The Brinkman–Dynes–Rowell parabola and its offset

A trapezoidal tunnel barrier of thickness d, mean height φ and asymmetry D has a differential conductance per unit area, G = dJ/dV, which at small bias V follows

G(V)/G(0) = 1 − A D eV/(16 φ^(3/2)) + (9/128) A²(eV)²/φ,   A = 4d√(2m)/(3ħ).   (1)

The minimum of this parabola lies at

eV = (4/9) D/(A√φ).   (2)

Here J is the current density, m the effective mass of the electron in the barrier and e > 0 the elementary charge. The comments below derive both statements and fix the sense in which they hold: through second order in V, to first order in D, and to leading order for an opaque barrier. The notation ∫[a, b] means the integral from a to b.

1. Beside "asymmetry": which height is subtracted from which

Electrode 1 fills x < 0 and electrode 2 fills x > d. At x = 0 the conduction-band edge of the barrier lies φ₁ above the Fermi level μ₁ of electrode 1. At x = d it lies φ₂ above the Fermi level μ₂ of electrode 2. Both heights are positive and independent of bias, and

φ = (φ₁ + φ₂)/2,   D = φ₂ − φ₁.

The bias V is the electric potential of electrode 2 minus that of electrode 1. We write u for the product eV; after a number, eV denotes the unit. Then μ₁ − μ₂ = u. At positive V electrons pass from 1 to 2, and J is counted positive in that case.

2. Beside "tunnel barrier": the premises

(a) Independent electrons tunnel elastically between two electrodes, each in equilibrium at zero temperature. The junction is uniform in its plane, so the parallel wave vector k is conserved.

(b) The barrier is described by one isotropic parabolic band of mass m. It holds no charge, the image potential is omitted, and the whole bias drops across it. Its band edge is therefore linear in x.

(c) The transmission of each spin channel is the WKB factor T = exp(−S) times a weight that does not depend on energy, k or bias. The mean of the two weights is p, and it may depend on the alignment of the magnetisations.

(d) The electrodes supply states at every k, so that sums over k extend over the whole plane.

(e) Throughout the barrier the band edge lies above both Fermi levels.

3. Beside "mean height": where to put the zero of energy

Put the zero midway between the Fermi levels, so that μ₁ = u/2 and μ₂ = −u/2. The band edge then has the value φ₁ + u/2 at x = 0 and φ₂ − u/2 at x = d. By (b), between these points it is

U(x) = φ + δ (x/d − 1/2),   δ = D − u.   (3)

With this zero the mean height is φ at every bias. The bias does two separate things: it opens the window −u/2 < ε < u/2 of electron energies ε that carry current, and it changes the tilt δ. The asymmetry enters through the tilt and nowhere else.

Premise (e) requires both end values of U to exceed |u|/2. For u > 0 this gives u < φ₂, and for u < 0 it gives u > −φ₁. The bias is thus confined to −φ₁ < u < φ₂.

4. Beside the constant A: where 4/3 comes from

In the barrier the wave function decays at the local rate κ(x), with κ² = 2m(U − ε)/ħ² + k². Energy and parallel wave vector appear in a single combination, the effective mean height

w = φ − ε + ħ²k²/(2m).

The WKB exponent is S = 2∫[0, d] κ dx. Inserting (3) and integrating the square root of a linear function gives

S = (2√(2m)/ħ) ∫[0, d] √(w + δ(x/d − 1/2)) dx
 = A [(w + δ/2)^(3/2) − (w − δ/2)^(3/2)]/δ.   (4)

The factor 4/3 in A is the product of 2, from squaring the amplitude, and 2/3, from the integration.

The quotient in (4) has a finite limit at δ = 0. To display it, set a = √(w + δ/2), b = √(w − δ/2) and P = a + b. Then δ = (a − b)P, while a³ − b³ = (a − b)(a² + ab + b²) and a² + ab + b² = w + P²/2. The factor a − b cancels:

S = A (w/P + P/2).   (5)

Reversing δ exchanges a and b and leaves P unchanged, so S is even in δ. At fixed w we have ∂S/∂P = A ab/P² and ∂P/∂δ = −δ/(4abP). Their product is

S_δ ≡ ∂S/∂δ = −Aδ/(4P³).   (6)

This has the sign opposite to δ. At a given mean height the flat barrier is therefore the most opaque, and a tilt of either sign raises the transmission.

At δ = 0, P = 2√w. Using this value in (5) and (6) and integrating (6) from zero tilt gives

S = (3/2) A√w − Aδ²/(64 w^(3/2)) + O(δ⁴).   (7)

The first term, taken at w = φ, defines the opacity

s = (3/2) A√φ = 2d√(2mφ)/ħ.   (8)

5. Beside J: the sum over directions

Under (a) and (c) the Landauer formula for the two spin channels reads

J = (2pe/h) ∫[−u/2, u/2] dε ∫ T d²k/(2π)²,

with h = 2πħ. At fixed ε the definition of w gives d²k/(2π)² = k dk/(2π) = m dw/(2πħ²). By (d), w runs from φ − ε to infinity. Hence

J = K ∫[−u/2, u/2] N(ε, D − u) dε,   K = p e m/(2π²ħ³),   (9)

N(ε, δ) = ∫[φ − ε, ∞] T(w, δ) dw.   (10)

The mass in K is the barrier mass, because it entered through w. The weight p is a constant factor and cancels from G(V)/G(0). Within these premises the parallel and antiparallel states of a magnetic junction share one normalised curve and one offset.

6. Beside the linear term: what symmetry settles in advance

Reverse both u and D. The tilt changes sign, which leaves N unchanged, and the limits in (9) are exchanged, which reverses J. For the conductance this means

G(−u, −D) = G(u, D).   (11)

In a power series of G in u, the coefficients of even powers are thus even in D and those of odd powers are odd in D. A barrier with D = 0 has no linear term. Each coefficient, once found to its lowest order in D, has a relative correction of order D².

7. Beside "small bias": the expansion, with the tilt kept

Since N is even in δ, write N(ε, δ) = N₀(ε) + δ² N₂(ε) + O(δ⁴). Expand in ε as well. The window is symmetric, so odd powers of ε integrate to zero, and the term ε²/2 integrates to u³/24. Count u and D as small quantities of the same order. Through third order, (9) becomes

J/K = u N₀ + u (D − u)² N₂ + u³ N₀″/24.   (12)

From here on N₀, N₂ and N₀″ = d²N₀/dε² are taken at ε = 0. The derivative G = e dJ/du acts on the tilt D − u as well as on the width of the window:

G/(eK) = N₀ + (D² − 4Du + 3u²) N₂ + u² N₀″/8.   (13)

Divide by the value at u = 0 and keep each coefficient to its lowest order in D:

G(V)/G(0) = 1 − c₁u + c₂u²,
c₁ = 4D N₂/N₀,   c₂ = 3N₂/N₀ + N₀″/(8N₀).   (14)

The linear term comes entirely from N₂.

8. Beside the coefficients: three integrals

Substitute w = φq², so that T = exp(−sq) at zero tilt and dw = 2φq dq. Then (10) gives

N₀ = 2φ ∫[1, ∞] q exp(−sq) dq = 2φ (1 + s) exp(−s)/s².

The derivative of (10) with respect to ε is the integrand at the lower limit, which at zero tilt is exp(−s√(1 − ε/φ)). A second derivative, taken at ε = 0, gives

N₀″ = s exp(−s)/(2φ).

By (7) a small tilt multiplies T by 1 + Aδ²/(64 w^(3/2)). With A = 2s/(3√φ), the coefficient of δ² in (10) is

N₂ = (s/(48φ)) ∫[1, ∞] q⁻² exp(−sq) dq = s E₂(s)/(48φ),

where Eₙ(s) = ∫[1, ∞] q⁻ⁿ exp(−sq) dq is the exponential integral of order n. Inserting the three results in (14) yields

c₁ = [sD/(24φ²)] f(s),   c₂ = [s²/(32φ²)] g(s),   (15)

f(s) = s² exp(s) E₂(s)/(1 + s),   g(s) = s/(1 + s) + f(s)/s.   (16)

In g the first term comes from the window and the second from the tilt. No assumption about the size of s has been made so far.

The zero-bias conductance follows from (13). Using s² = 8mφd²/ħ² to eliminate mφ from the prefactor,

G(0) = p (e²/h) [(1 + s) exp(−s)/(4πd²)] [1 + s f D²/(96φ²) + O(D⁴)].   (17)

9. Beside the numbers 16 and 9/128: the opaque limit

Integration by parts gives Eₙ(s) = exp(−s)/s − (n/s) Eₙ₊₁(s). Repeated use of this relation leads to s exp(s) E₂(s) = 1 − 2/s + 6/s² + O(s⁻³). Multiplying by s/(1 + s) = 1 − 1/s + 1/s² + O(s⁻³), we find

f = 1 − 3/s + 9/s² + O(s⁻³),   g = 1 − 2/s² + O(s⁻³).   (18)

Both factors tend to 1 for large s. Set them equal to 1 in (15) and replace s by (3/2)A√φ:

c₁ = A D/(16 φ^(3/2)),   c₂ = (9/128) A²/φ.

With (14), this is equation (1).

The two coefficients approach their limits at different rates. In g the term −1/s from the window cancels the term +1/s from the tilt, so the curvature in (1) has a relative error of order 1/s². In f nothing cancels, and the slope in (1) has a relative error that begins with 3/s.

10. Beside "the minimum lies at": sign and size of the offset

Both f and g are positive, so c₂ > 0 and the parabola (14) has a minimum at

u_min = c₁/(2c₂) = [2D/(3s)] f/g.   (19)

For f = g = 1 and s = (3/2)A√φ this is (4/9) D/(A√φ), which is equation (2).

Higher powers of u leave (19) intact at first order in D. By (11) the cubic term of G has a coefficient of order D, so it adds a term of order Du² to dG/du. The quartic term adds one of order u³. At a point where u is of order D, both are of order D³.

The offset has the sign of D. The conductance is therefore lowest at the polarity that makes the electrode next to the higher barrier edge positive.

The barrier is flat at u = D, but the minimum is not there. In (13) the tilt contribution D² − 4Du + 3u² is lowest at u = 2D/3, and the window contribution is lowest at u = 0. The sum of two parabolas has its minimum at the mean of their separate minima, weighted by their curvatures. By (16) the tilt supplies the fraction f/(sg) of the total curvature, which tends to 1/s. Multiplying 2D/3 by this fraction reproduces (19).

Since q⁻² < 1 inside the integral for E₂, we have E₂(s) < exp(−s)/s, and hence f < s/(1 + s) < g. At first order in D, equation (2) thus overstates the magnitude of the offset for every finite s.

The depth of the minimum below the zero-bias value is

1 − G_min/G(0) = c₁²/(4c₂) = [D²/(72φ²)] f²/g.   (20)

In the opaque limit the offset falls as 1/d, whereas the depth is independent of the thickness.

11. Beside G: the derivative and the quotient differ

Integrating (14) over the bias and dividing by V gives

J/V = G(0) (1 − c₁u/2 + c₂u²/3).

This parabola has its minimum at u = 3c₁/(4c₂), which is 3/2 times the offset (19). Equation (2) refers to dJ/dV; the corresponding offset of J/V in the opaque limit is D/s.

12. Beside "parabola": how far in bias it reaches

Take D = 0, define β = s/(2φ), and let s grow with βu held fixed. For w − φ of order 1/β, the first term of (7) is s + β(w − φ) + O(1/s). The tilt term is (βu)²/(24s) to leading order and vanishes in the limit. Then (10) gives N = exp(−s + βε)/β, and (9) gives a current proportional to sinh(βu/2). Consequently

G(V)/G(0) → cosh(βu/2) = 1 + (βu)²/8 + (βu)⁴/384 + …   (21)

The quadratic term is that of (1), because β²/8 = s²/(32φ²). The ratio of the quartic to the quadratic term is (βu)²/48 = (su/φ)²/192. The bias scale of the parabola is therefore set by φ/s.

The conditions used for (1) can now be collected. They are premises (a) to (e); |D| and |u| small against φ, with sδ² ≪ 96φ², for the expansion in the tilt; (su/φ)² ≪ 192, for stopping at u²; and s ≫ 3, for setting f = g = 1.

13. Beside the three parameters: what the shape determines

With f = g = 1, equations (15) invert to

s/φ = √(32c₂),   D/φ = 3√2 c₁/√c₂.   (22)

The normalised parabola thus fixes two ratios. Multiplying φ, D and md² by one common factor leaves (1) unchanged. Separating d from φ takes further information, such as G(0) from (17) together with known values of m and p.

If c₁ and c₂ have their finite-s values (15), the combination 3√2 c₁/√c₂ equals (D/φ) f/√g. From f < 1 and f < g it follows that f/√g < 1, so (22) understates the relative asymmetry.

14. Beside the expansion as a whole: a form to check it against

Integrate (9) by parts in ε, taking ε − u/2 as the antiderivative of 1 and using ∂N/∂ε = T(φ − ε, δ). With w = φ − ε the result, for either sign of u, is

J/K = u ∫[φ + u/2, ∞] T dw + ∫[φ − u/2, φ + u/2] (w − φ + u/2) T dw.

Now differentiate with respect to u. The two boundary terms at w = φ + u/2 cancel, and the one at w = φ − u/2 is zero. Since δ = D − u, the derivative of T at fixed w is T S_δ. Therefore

G/(eK) = ∫[φ + u/2, ∞] (1 + u S_δ) T dw
 + ∫[φ − u/2, φ + u/2] [1/2 + (w − φ + u/2) S_δ] T dw.   (23)

With S from (4) and S_δ from (6), this rests on premises (a) to (e) and involves no expansion in u, D or 1/s.

15. A numerical illustration: CoFeB/MgO/CoFeB with one over-oxidised interface

Model the junction as a trapezoid, and assume that over-oxidation raises the band edge at interface 2. The assumed parameters are φ₁ = 0.8 eV, φ₂ = 1.2 eV, d = 1.5 nm, a barrier mass of 0.4 times the free-electron mass, and p = 1. All results that follow belong to this model and are not measured properties of the materials.

We consider biases up to |V| = 0.2 V, which satisfy premise (e). The band edge then lies at most φ₂ + e|V| = 1.4 eV above any energy in the window. This is less than half the compiled band gap of bulk MgO, 7.83 eV (Miglio 2020), so the band kept in premise (b) is the nearer of the two that bound the gap.

The parameters give φ = 1.0 eV, D = 0.40 eV and an opacity s = 9.72. From (17), the zero-bias resistance–area product is 1/G(0) = 1120 Ω µm². Equation (1) becomes

G(V)/G(0) = 1 − (0.162 V⁻¹) V + (2.95 V⁻²) V².

At the largest bias considered, the quartic-to-quadratic ratio of comment 12 is 0.020. The finite-opacity factors (16) are f = 0.762 and g = 0.985.

The table compares the parabola (1), the parabola (14) with the coefficients (15), and the numerical evaluation of (23).

Quantity | From (1) | From (14), (15) | From (23)
Bias at the minimum, mV | 27.4 | 21.2 | 21.3
Depth of the minimum, percent | 0.222 | 0.131 | 0.133
G/G(0) at +0.2 V | 1.086 | 1.092 | 1.093
G/G(0) at −0.2 V | 1.151 | 1.141 | 1.151

At these two biases, (1) reproduces the conductance from (23) to within 1 percent. The offset (2) nevertheless exceeds that from (23) by 29 percent, whereas (19) agrees with it to within 2 percent. Most of the error in (2) thus comes from setting f/g = 1. For the same reason, applying (22) to the coefficients (15) returns D/φ = 0.31 in place of the model's 0.40.

The barrier of this model is flat at V = 400 mV. Its conductance is lowest at V = 21.3 mV, with the electrode at the over-oxidised interface positive.

Setting f = g = 1 in (15), the step that leads to (1), moves the minimum to higher bias and deepens it. The figure shows this by plotting G(V)/G(0) from (1), from (14) with (15), and from (23), for the model with φ = 1.0 eV, D = 0.40 eV and s = 9.72. The parabola with the finite-s coefficients follows (23) closely, whereas (1) has its minimum at 27.4 mV instead of 21.3 mV, with a depth of 0.22 percent instead of 0.13 percent.

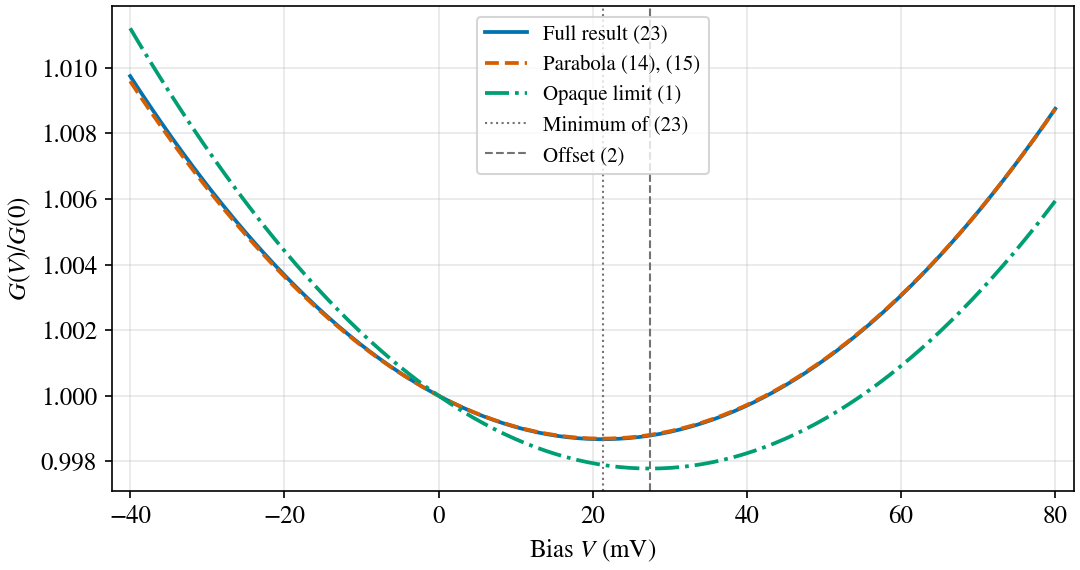

